\section*{Self-limited removal by accidental site blocking and its slow leak}

\subsection*{Statement}

A GaF$_3$ layer is exposed to a steady flux of trimethylaluminium, Al(CH$_3$)$_3$. The layer is modelled as independent surface sites, each above a column of $N$ fluoride units; one unit is one GaF$_3$ formula unit. All sites start open. The premises are:
\begin{itemize}
\item At an open site with fluoride beneath it, exchange events occur at constant rate $k>0$.
\item An event blocks the site with probability $b$, where $0<b<1$, by leaving a methylaluminium group and removing nothing. Otherwise it removes one unit and leaves the site open.
\item A blocked site reopens at constant rate $u\ge 0$, with its fluoride unchanged.
\end{itemize}
The yield $Y$ is the mean number of units removed per site.

\textbf{Plateau.} Without unblocking ($u=0$), the yield saturates at
\begin{equation}
Y_N=\frac{1-b}{b}\left[1-(1-b)^N\right],
\qquad
Y_\infty=\frac{1-b}{b},
\label{eq:plateau}
\end{equation}
where $Y_\infty$ is the limit of a deep column, $N\to\infty$.

\textbf{Leak.} With unblocking and a deep column, the yield after a dose of length $t$ is
\begin{equation}
Y(t)=\frac{k(1-b)u}{bk+u}\,t+\frac{1-b}{b}\left(\frac{bk}{bk+u}\right)^2\left[1-e^{-(bk+u)t}\right].
\label{eq:leak}
\end{equation}
The long-time removal rate per site is therefore
\begin{equation}
r=\frac{k(1-b)u}{bk+u}.
\label{eq:rate}
\end{equation}

\subsection*{Wrong attempt: saturation read as exhaustion}

\emph{The argument in this subsection is wrong, and so is its answer.}

Let $q(t)$ be the probability that a site is open and still has fluoride beneath it. Removal proceeds at the rate
\begin{equation}
\frac{dY}{dt}=k(1-b)\,q .
\label{eq:balance}
\end{equation}
Take $u=0$ first. At saturation the left side is zero, so $q=0$. Removal has stopped, hence no fluoride is left:
\begin{equation}
q=0\quad\Longrightarrow\quad\text{every column is empty}\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
The saturated yield would then be the whole column,
\begin{equation}
Y_{\mathrm{sat}}=N\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Unblocking would merely reopen sites above empty columns, so the removal rate after saturation would be zero for $u>0$ as well.

\subsection*{The symptom}

Count the blocking events. For $u=0$, let $B(t)$ be the mean number of blockings per site. Since blocking and removal share the same events,
\begin{equation}
\frac{dB}{dt}=kb\,q,
\qquad\text{so}\qquad
B=\frac{b}{1-b}\,Y .
\label{eq:count}
\end{equation}
A site that never reopens can be blocked at most once, which requires $B\le 1$. The wrong answer gives $B=bN/(1-b)$. For an assumed blocking probability $b=0.15$ and an assumed column of $N=40$ units, this is 7.06 blockings per site. The answer contradicts the premise that blocking is permanent.

\subsection*{The faulty line}

The fault is the implication \eqref{eq:faulty}. The probability $q$ refers to two conditions together: the site is open, and fluoride remains. It vanishes when every site fails at least one of them. A blocked site above a full column contributes nothing to $q$, although its fluoride is still there. Equation \eqref{eq:balance} itself is correct.

\subsection*{Mended derivation}

\textbf{Plateau.} Set $u=0$. The $j$th unit of a column is removed if and only if the first $j$ events are all removals, which has probability $(1-b)^j$. As the dose length tends to infinity, each site undergoes events until it is blocked or its column is empty. Summing over the units gives
\begin{equation}
Y_N=\sum_{j=1}^{N}(1-b)^j=\frac{1-b}{b}\left[1-(1-b)^N\right],
\end{equation}
which is \eqref{eq:plateau}. A fraction $(1-b)^N$ of the columns is emptied; all other sites end blocked with fluoride beneath them. The count \eqref{eq:count} now gives $B=1-(1-b)^N$, which is below one and equals the fraction of blocked sites.

\textbf{Leak.} Now let $u>0$ and let the column be deep, so that fluoride remains beneath every site. Then $q$ is the open fraction $p$, which obeys
\begin{equation}
\frac{dp}{dt}=-bk\,p+u(1-p),\qquad p(0)=1 .
\end{equation}
Its solution is
\begin{equation}
p(t)=\frac{u+bk\,e^{-(bk+u)t}}{bk+u}.
\end{equation}
Integrating $k(1-b)p$ from $0$ to $t$ yields \eqref{eq:leak}. As $t\to\infty$, $p$ tends to $u/(bk+u)$, and the removal rate tends to \eqref{eq:rate}. The long-time yield is a straight line of slope $r$. Its intercept at $t=0$ is $Y_\infty$ multiplied by $[bk/(bk+u)]^2$: the leak adds a slope and also lowers the intercept.

\textbf{Finite column with a leak.} A finite column follows the same random events as a deep one until its $N$th removal, and then stops. If the deep column has lost $M$ units, the finite one has lost the smaller of $M$ and $N$. Its mean yield is therefore at most $Y(t)$. For $u>0$ each blocked period ends with probability one, and each event has a nonzero chance of removal. The finite column is thus eventually emptied, and its yield tends to $N$ as $t\to\infty$. That final limit is distinct from the plateau of permanently blocked sites.

\subsection*{Size of the error for long doses on GaF$_3$}

The numbers below belong to the model with assumed parameters. With $b=0.15$, $N=40$ and permanent blocking, the two answers are
\begin{equation}
Y_{\mathrm{sat}}^{\mathrm{wrong}}=40,
\qquad
Y_N=5.66
\end{equation}
units per site. The wrong answer is too large by 34.3 units per site, a factor of 7.07. At the true plateau, 0.150\% of the columns are empty.

Doubling the column to 80 units separates the two answers again. The wrong yield rises by 40 units per site, the correct one by 0.0085.

For the leak, take an assumed event rate $k=2\ \mathrm{s^{-1}}$, an assumed unblocking rate $u=0.001\ \mathrm{s^{-1}}$ and a dose of 300 s. Equation \eqref{eq:leak} gives a deep-column yield of 7.32 units per site. Of this, the linear term $rt$ supplies 1.69 units and the saturating term 5.63.

The dose length $t$ runs from 0 to 300 s in the plot of the deep-column yield $Y(t)$, drawn for three unblocking rates $u$ with $b=0.15$ and $k=2\ \mathrm{s^{-1}}$ held fixed. After a steep initial rise, the yield stays at the plateau $Y_\infty$ for $u=0$, whereas with unblocking it keeps climbing along a nearly straight line, which is steeper for the larger $u$.

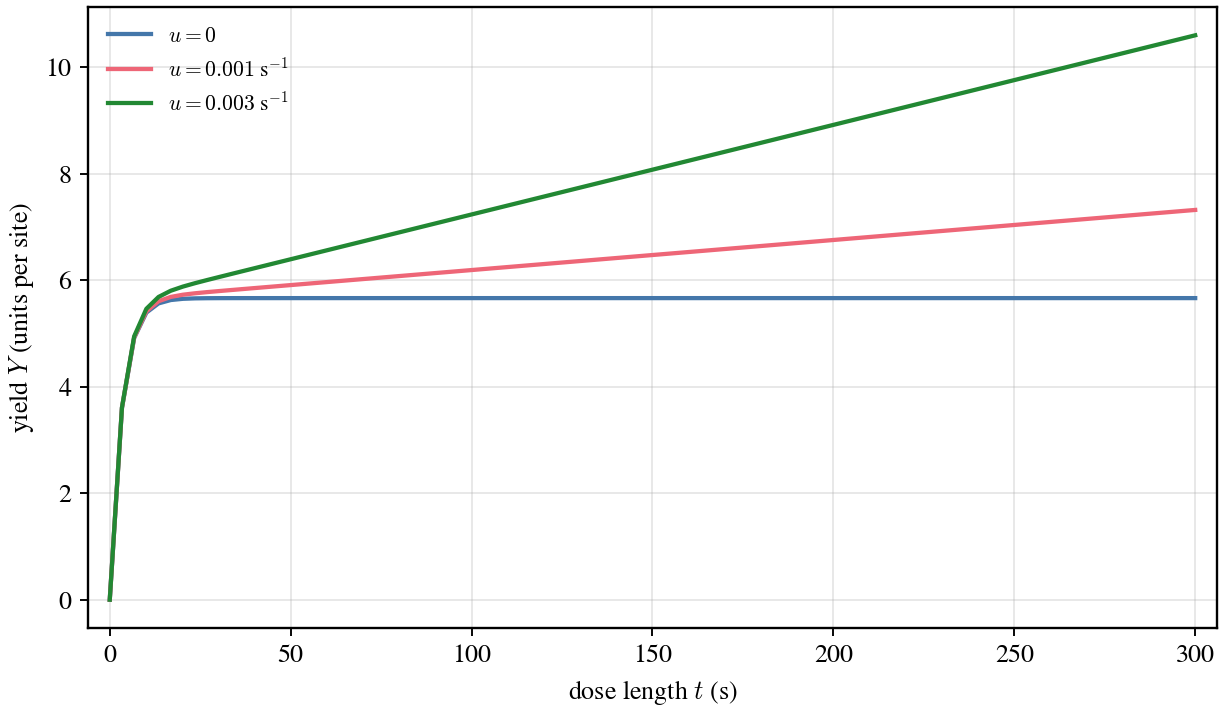

By the bound for a finite column, the column of 40 units has lost at most 7.32 units on average. At least 32.7 units per site remain at the end of the dose, so the claim of complete removal is wrong by at least that amount. The predicted zero rate after saturation is wrong too: in the deep column, a further 300 s of dosing removes another 1.69 units per site.